# RMM-DIIS without subspace rotation: a wrong attempt and its repair

The attempt below is **wrong**. It minimises the residuals of extrapolated orbitals without first rotating them among themselves, and it loses an occupied state.

## Premises

Let $H$ be a fixed Hermitian matrix with nondegenerate eigenvalues $e_1<e_2<\dots$ and eigenstates $|j\rangle$. For a normalised $\psi=\sum_j c_j|j\rangle$ with weights $p_j=|c_j|^2$, define

$$E=\sum_j p_je_j,\qquad V=\|(H-E)\psi\|^2=\sum_j p_j(e_j-E)^2 .$$

For any $i$,

$$V=\sum_{j\ne i}p_j(e_j-e_i)^2-(E-e_i)^2. \tag{1}$$

Since $E-e_i=\sum_{j\ne i}p_j(e_j-e_i)$, the last term is quartic in the admixtures $c_j$. Every eigenstate is thus a strict local minimum of $V$, up to a phase, with $V=0$. No orthogonality constraint is needed to hold an orbital near an excited state.

RMM-DIIS (residual minimisation by direct inversion in the iterative subspace) refines each orbital separately by lowering its residual. We model the iteration by continuous steepest descent on the unit sphere, with a dot for $d/d\tau$:

$$\dot\psi=-\tfrac12\left[(H-E)^2-V\right]\psi. \tag{2}$$

Then $\dot V=-\sum_jp_j[(e_j-E)^2-V]^2\le0$, and

$$\frac{d}{d\tau}\ln\frac{p_j}{p_k}=(e_k-E)^2-(e_j-E)^2. \tag{3}$$

The state with eigenvalue nearest to $E$ gains on every other.

For a two-level mixture $\psi=\cos t\,|i\rangle+\sin t\,|k\rangle$ with $D=|e_k-e_i|$ and $0\le t\le\pi/2$,

$$V=D^2\sin^2t\cos^2t,\qquad \dot t=-\tfrac18D^2\sin4t. \tag{4}$$

A ridge of height $D^2/4$ lies at $t=\pi/4$. This mixture reaches $|i\rangle$ if and only if its starting weight on $|i\rangle$ exceeds $1/2$.

## Model of the step

One molecular-dynamics step in liquid Si is represented by three close, doubly occupied levels. The orbitals $\phi_A,\phi_B,\phi_C$ extrapolated from earlier steps are orthonormal and are assumed to span an invariant subspace of the new $H$. In this basis, take

$$h=\begin{pmatrix}0&0&w\\0&0&w\\w&w&d\end{pmatrix},$$

with assumed values $d$ = 20 meV and $w$ = 10 meV. An atomic coordinate $x$ enters through $w$ alone, with an assumed slope $\gamma=\partial w/\partial x$ = 0.2 eV/Å. All numerical results belong to this model.

Put $\Delta=\sqrt{d^2+8w^2}$, $\phi_\pm=(\phi_A\pm\phi_B)/\sqrt2$ and $\tan2\theta=2\sqrt2\,w/d$ with $0<\theta<\pi/4$. The eigenpairs are

| State | Eigenvalue | Value (meV) |
|---|---|---|
| $\vert1\rangle=\cos\theta\,\phi_+-\sin\theta\,\phi_C$ | $(d-\Delta)/2$ | −7.32 |
| $\vert2\rangle=\phi_-$ | $0$ | 0 |
| $\vert3\rangle=\sin\theta\,\phi_++\cos\theta\,\phi_C$ | $(d+\Delta)/2$ | 27.3 |

Wanted are the band energy and the Hellmann–Feynman force from the three refined orbitals $\psi_n$:

$$E_{\rm band}=2\sum_n\langle\psi_n|H|\psi_n\rangle,\qquad F=-2\sum_n\langle\psi_n|\partial_xH|\psi_n\rangle .$$

## The attempt (wrong)

**Line 1.** The starting residual norms $\sqrt V$ are $w$, $w$ and $\sqrt2\,w$, at most 14.1 meV.

**Line 2.** By (1), every eigenstate is a local minimum, so each orbital can be refined separately.

**Line 3.** "The residuals are small, so each orbital is already near an eigenstate of its own. Skip the diagonalisation of $h$."

**Line 4.** Run (2) from the unrotated orbitals. Their weights are

| Start | $p_1$ | $p_2$ | $p_3$ |
|---|---|---|---|
| $\phi_A,\phi_B$ | $\tfrac12\cos^2\theta$ = 0.394 | $\tfrac12$ | $\tfrac12\sin^2\theta$ = 0.106 |
| $\phi_C$ | $\sin^2\theta$ = 0.211 | $0$ | $\cos^2\theta$ = 0.789 |

By (4), $\phi_C$ goes to $|3\rangle$.

For $\phi_A$ and $\phi_B$, the weight $p_2$ is the largest. While this holds, $p_1,p_3<1/2$, and

$$E-e_2=p_3(e_3-e_2)-p_1(e_2-e_1)$$

places $E$ strictly between the midpoints of the two gaps. By (3), $p_1/p_2$ and $p_3/p_2$ fall. The condition therefore persists, $E$ keeps a finite distance from the midpoints, and both ratios decay to zero. Equation (2) preserves the signs of the coefficients, so

$$\psi_A=|2\rangle,\qquad\psi_B=-|2\rangle,\qquad\psi_C=|3\rangle .$$

**Line 5.** All residuals vanish, so accept the orbitals. With $\partial_xe_2=0$ and $\partial_xe_3=4w\gamma/\Delta$,

$$E_{\rm band}=d+\Delta,\qquad F=-\frac{8w\gamma}{\Delta}\qquad\textbf{(wrong)}.$$

## The symptom

Three distinct eigenstates have the unit matrix as overlap matrix. Here

$$S_{mn}=\langle\psi_m|\psi_n\rangle,\qquad S=\begin{pmatrix}1&-1&0\\-1&1&0\\0&0&1\end{pmatrix},$$

with eigenvalues $0$, $1$ and $2$. The converged orbitals span two dimensions, and no linear combination of them gives back $|1\rangle$.

The trace fails too. Any orthonormal basis of the subspace has energies summing to $\operatorname{tr}h=d$ = 20 meV. The converged energies sum to 27.3 meV.

The residual test sees neither fault, because a duplicated eigenstate also has $V=0$.

## The faulty line

Line 3 is at fault. The definition of $V$ bounds an admixture by

$$p_j\le\frac{V}{(e_j-E)^2},$$

so a residual has to be small against the level spacing. Among close occupied states these denominators are small. For $\phi_A$ and $j=1$ the bound is $w^2/e_1^2$ = 1.87, which exceeds 1 and says nothing.

Reducing $w$ does not help. As $w\to0$, the spacing $e_2-e_1\simeq2w^2/d$ shrinks faster than the residual norm $w$, and Line 4 holds for every $w>0$. The basins of strict minima are open, so the loss also survives a sufficiently small splitting of the first two diagonal elements of $h$.

Line 2 is true but local: it does not say which minimum a given start reaches.

## The mended derivation

**Split the residual.** Let $P$ project onto the span of orthonormal starts $\phi_n$, and let $h_{mn}=\langle\phi_m|H|\phi_n\rangle$. Then

$$V_n=\sum_{m\ne n}|h_{mn}|^2+\|(1-P)H\phi_n\|^2. \tag{5}$$

**Rotate first.** Choose a unitary $U$ that diagonalises $h$ and put $\tilde\phi_n=\sum_m\phi_mU_{mn}$ (Rayleigh–Ritz). The new orbitals are orthonormal, and the first term of (5) vanishes for them, however close the levels are. What remains is the leakage out of the subspace.

**Locate the ridges.** For adjacent eigenvalues, $(H-e_k)(H-e_{k+1})$ is positive semidefinite. Its expectation value gives

$$V\ge(E-e_k)(e_{k+1}-E). \tag{6}$$

To bring $E$ to the midpoint of a gap therefore takes $V\ge(e_{k+1}-e_k)^2/4$, the ridge height of (4).

**State a sufficient condition.** Let $e_i$ be the eigenvalue nearest to the starting $E$, and $g_i$ its distance to the nearest other eigenvalue. Require

$$\sqrt V<g_i/2. \tag{7}$$

Because $e_i$ is nearest, $(E-e_i)^2\le V$. Equation (1) then yields

$$g_i^2(1-p_i)\le V+(E-e_i)^2\le2V<g_i^2/2,$$

so $p_i>1/2$. Since $V$ cannot rise, (6) keeps $E$ a finite distance from the neighbouring midpoints, and (3) drives the orbital to $|i\rangle$.

By Bessel's inequality, the weights of orthonormal starts on one state sum to at most 1. Hence **orthonormal starts that each satisfy (7) converge to distinct eigenstates**, with no orthogonalisation during the descent.

**Apply it to the model.** The unrotated $\phi_A$ and $\phi_B$ violate (7): their residual norm is 10 meV, against $g_2/2$ = 3.66 meV. After rotation, both terms of (5) vanish, because the subspace is invariant. The rotated orbitals are $|1\rangle,|2\rangle,|3\rangle$, and

$$E_{\rm band}=2\operatorname{tr}h=2d,\qquad F=-2\operatorname{tr}\partial_xh=0 .$$

The residual norm of the unrotated $\phi_A$ and $\phi_B$ stays above the threshold $g_2/2=(\Delta-d)/4$ of (7) at every coupling $w$, shown here with $d$ held at 20 meV. Towards small $w$ the curves move apart on the logarithmic axes, because the residual norm falls as $w$ and the threshold as $w^2/d$. A smaller residual thus leaves these starts further from satisfying (7).

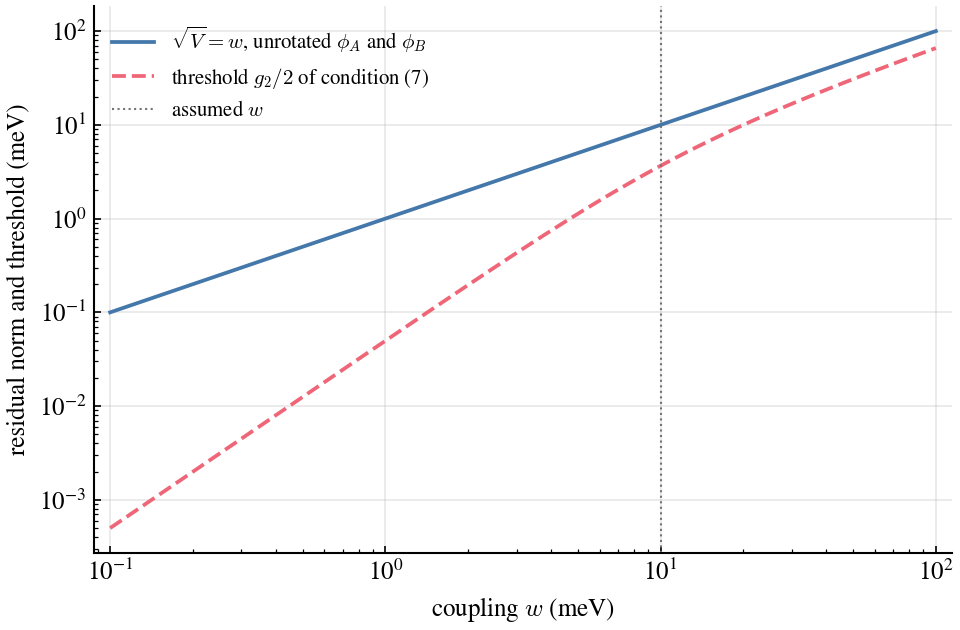

## Size of the error

| Quantity | Without rotation (wrong) | With rotation |
|---|---|---|
| States reached | 2, 2, 3 | 1, 2, 3 |
| $\det S$ | 0 | 1 |
| $E_{\rm band}$ (meV) | 54.6 | 40 |
| $F$ (eV/Å) | −0.462 | 0 |

The band energy is too high by

$$\delta E=2(e_2-e_1)=\Delta-d,$$

which is 14.6 meV, or 0.0944 $k_BT$ at an ionic temperature of 1800 K. The whole force in the wrong column is spurious.

The density matrix $\rho=2\sum_n|\psi_n\rangle\langle\psi_n|$ is off by

$$\delta\rho=2\left(|2\rangle\langle2|-|1\rangle\langle1|\right).$$

Two electrons sit in the wrong state, yet $\operatorname{tr}\delta\rho=0$, so the electron count is unchanged. As $w\to0$, $\delta E\simeq4w^2/d$ vanishes while $\delta\rho$ keeps the eigenvalues $\pm2$. The unrefined orbitals already gave the correct $\rho=2P$; the entire error arises in the descent from unrotated starts.